# CO leaving a metal surface: counting chemical potentials

**Model and conventions.** I model an adlayer of C and O adatoms on a metal surface that leaves as CO. Each adatom occupies one site of a single kind, the adatoms mix at random without lateral interactions, and $\theta_C=\theta_O=\theta$. The gas is ideal and dilute. Energies are measured from a free CO molecule at rest in its lowest internal state, and $z_{int}$ is counted from that state. The rate $r$ counts molecules per area and time.

The adatom ground levels satisfy $\varepsilon_C+\varepsilon_O=-E$, so $E$ is the energy needed to turn one C and one O adatom into free CO. With vibrational partition functions $q_C,q_O$ counted from these levels, the free energy per site is

$$f=\sum_{i=C,O}\theta_i(\varepsilon_i-kT\ln q_i)+kT\Big[\sum_{i=C,O}\theta_i\ln\theta_i+\theta_*\ln\theta_*\Big],\qquad \theta_*=1-\theta_C-\theta_O .$$

Differentiation gives

$$\mu_i=\frac{\partial f}{\partial\theta_i}=\varepsilon_i+kT\ln\frac{\theta_i}{\theta_*q_i}.$$

I write $\mu_{at}=(\mu_C+\mu_O)/2$ for the mean atomic chemical potential.

Dissociative sticking needs two vacant neighbouring sites, so I take $S=S_0\theta_*^2$. Here $S$ is the sticking probability averaged over the molecules that strike the surface from a gas at temperature $T$.

**Inputs.** The conditions are $T=$ 600 K, $\theta=$ 0.1 and $m=$ 28 amu. The assumed parameters are:

- $E=$ 1.8 eV and $S_0=$ 0.1.
- Three vibrations per adatom, with quanta of 60 meV for C and 50 meV for O. Then $q_i=(1-e^{-\hbar\omega_i/kT})^{-3}$.
- A rigid CO rotor with constant $B=$ 0.25 meV and no other internal excitation. Then $z_{int}=\sum_J(2J+1)e^{-BJ(J+1)/kT}=$ 207.

## Wrong attempt: one atomic chemical potential

*This attempt is wrong.* I let the adlayer stand in equilibrium with CO gas of chemical potential $\mu_g$. The flux onto the surface is

$$J=z_{int}e^{\mu_g/kT}\int\frac{dp_x\,dp_y}{h^2}\int_0^\infty\frac{dp_z}{h}\,\frac{p_z}{m}\,e^{-p^2/2mkT}.$$

The in-plane integral over momenta gives $2\pi mkT$ and the normal one gives $kT$, hence

$$J=\frac{kT}{h}\,\frac{2\pi mkT}{h^2}\,z_{int}\,e^{\mu_g/kT}.$$

At equilibrium $r=SJ$. I then set

$$\mu_g=\mu_{at}\qquad\text{(wrong)}$$

and obtained

$$r_{wrong}=S\,\frac{kT}{h}\,\frac{2\pi mkT}{h^2}\,z_{int}\,e^{\mu_{at}/kT}.$$

The inputs give $r_{wrong}=$ 8.74 × 10²² cm$^{-2}$ s$^{-1}$.

## The symptom

I inserted $\mu_{at}$ and $S$ to see the coverage dependence:

$$r_{wrong}\propto\theta_*^2\,\frac{\theta}{\theta_*}=\theta(1-2\theta).$$

At low coverage, halving $\theta$ halves this rate. But recombination needs a C and an O on neighbouring sites. In a random adlayer the probability of such a pair is proportional to $\theta_C\theta_O=\theta^2$, and without lateral interactions each pair reacts at a rate independent of coverage. Halving $\theta$ must therefore quarter the desorption rate.

The full adlayer shows the same fault. At $\theta=1/2$ my expression vanishes, although C–O pairs are present.

## The faulty line

The fault is $\mu_g=\mu_{at}$. It balances one gas molecule against one average adatom, while forming CO removes two adatoms. The flux integral and the relation $r=SJ$ stand.

## Mended derivation

Let $dN$ molecules form from the adlayer at fixed temperature, gas pressure and number of sites. The gas gains $dN$ molecules, and the adlayer loses $dN$ C atoms and $dN$ O atoms. Equilibrium requires

$$(\mu_g-\mu_C-\mu_O)\,dN=0,$$

so

$$\mu_g=\mu_C+\mu_O=2\mu_{at}.$$

For an adlayer of intact CO, the same balance gives $\mu_g=\mu_{ads}$, with the molecular chemical potential entering once.

I now remove the gas and assume that the adlayer stays internally equilibrated at the same $\theta$ and $T$, with its desorption rate fixed by these variables. The equilibrium rate then carries over:

$$\boxed{r=S(\theta,T)\,\frac{kT}{h}\,\frac{2\pi mkT}{h^2}\,z_{int}\,e^{(\mu_C+\mu_O)/kT}}$$

Inserting the model's $S$ and $\mu_i$ cancels the vacancy factors:

$$r=S_0\,\frac{kT}{h}\,\frac{2\pi mkT}{h^2}\,\frac{z_{int}}{q_Cq_O}\,\theta_C\theta_O\,e^{-E/kT}.$$

The rate is now proportional to the pair probability, as the symptom demanded.

Whereas the mended rate grows quadratically up to the full adlayer, the wrong one starts linearly, peaks at $\theta=1/4$ and vanishes at $\theta=1/2$. The plot shows both against the common coverage $\theta$ at $T=$ 600 K, each divided by its largest value, so it compares their shapes and not their sizes.

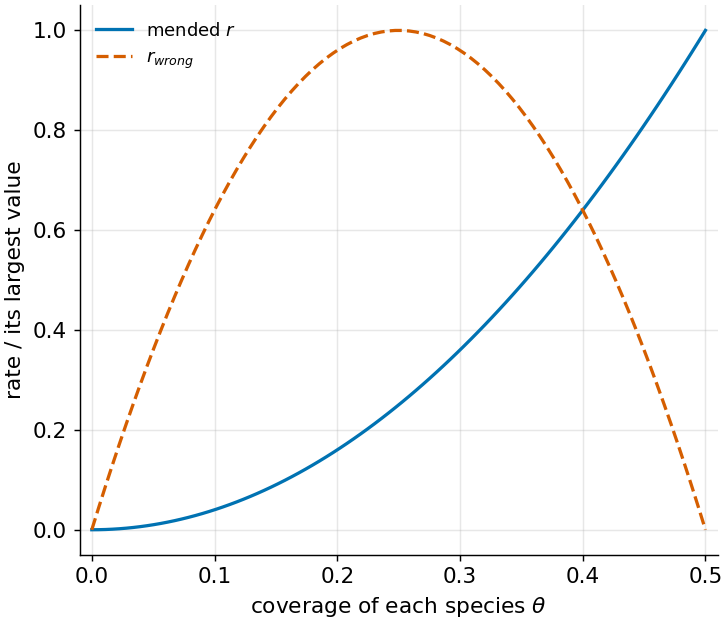

## Size of the error

Dividing the two rates gives

$$\frac{r_{wrong}}{r}=e^{-\mu_{at}/kT}.$$

| Quantity in the model | Value |
|---|---:|
| $\mu_{at}$ | −1.07 eV |
| $r_{wrong}$ | 8.74 × 10²² cm$^{-2}$ s$^{-1}$ |
| $r$ | 8.36 × 10¹³ cm$^{-2}$ s$^{-1}$ |
| $r_{wrong}/r$ | 1.05 × 10⁹ |

As a check through the pressure, I solve

$$kT\ln\!\left[\frac{P}{kT\,z_{int}}\left(\frac{h^2}{2\pi mkT}\right)^{3/2}\right]=\mu_C+\mu_O$$

and find $P=$ 6.43 × 10⁻⁴ Pa. The adsorption rate $SP/\sqrt{2\pi mkT}$ at this pressure equals the mended $r$. The slip made desorption too fast by the factor in the last row.